**The need.** You are making an infrared label: a metal complex with two equivalent CO ligands, recognised by its pair of CO stretching bands. For reliable recognition, the weaker band must have at least half the area of the stronger. Two frames are available. One is octahedral, with the carbonyls on neighbouring sites at 90°; the other is tetrahedral, with 109.5° between them. Which do you build, and how far may the angle stray?

**The law.** In the simplest model, stretching a CO bond changes the dipole along that bond only. The two changes add as vectors when the bonds stretch in phase (symmetric) and subtract when they stretch out of phase (antisymmetric). These are the two diagonals of each rhombus below, and band area goes as the square of the diagonal. Square the two lengths in the right-hand rhombus, divide red by blue, and follow the dotted line down to check the result against the curve.

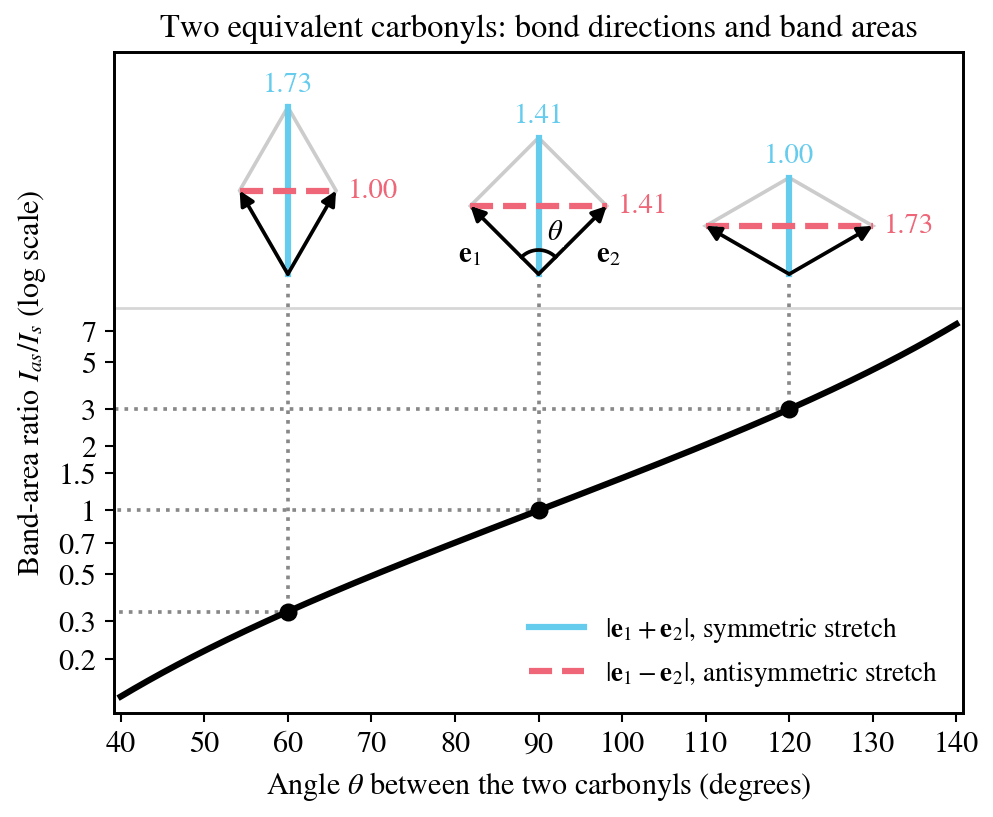

**The window.** The need allows $I_{as}/I_s$ to lie between 0.5 and 2. Find where the curve reaches 2: that is the widest permitted angle. The narrowest needs no second reading. The left and right rhombi have the same diagonals with their roles exchanged, so replacing $\theta$ by $180^\circ-\theta$ inverts the ratio. The window is therefore centred on 90° and extends almost 20° to each side. The tetrahedral frame sits right at its upper edge.

**The correction.** In a real complex, stretching one bond also shifts charge in the other. A point-dipole estimate multiplies the ratio by about 1.3 at 100° and 1.5 at 80°. It leaves out the metal's electrons, however, which could strengthen, weaken or even reverse the effect. So design for a factor of 1.5 either way: the plotted ratio must stay between $0.5\times1.5=0.75$ and $2/1.5\approx1.33$. The curve reaches 1.33 at about 98° and, by the same symmetry, 0.75 at about 82°. The tetrahedral frame, already at the edge, has no room for an upward shift.

**The choice.** Build the octahedral frame, at 90°. With the allowance included, its angle may stray by about 8° in either direction. Check the product by band areas, since peak heights also depend on the linewidths.

**Your turn.** A better detector accepts a weaker band with only one fifth of the stronger one's area. Using the uncorrected curve, find both limiting angles from a single reading. Your window should be a little over 80° wide: allowing 2.5 times more imbalance has roughly doubled the freedom in angle.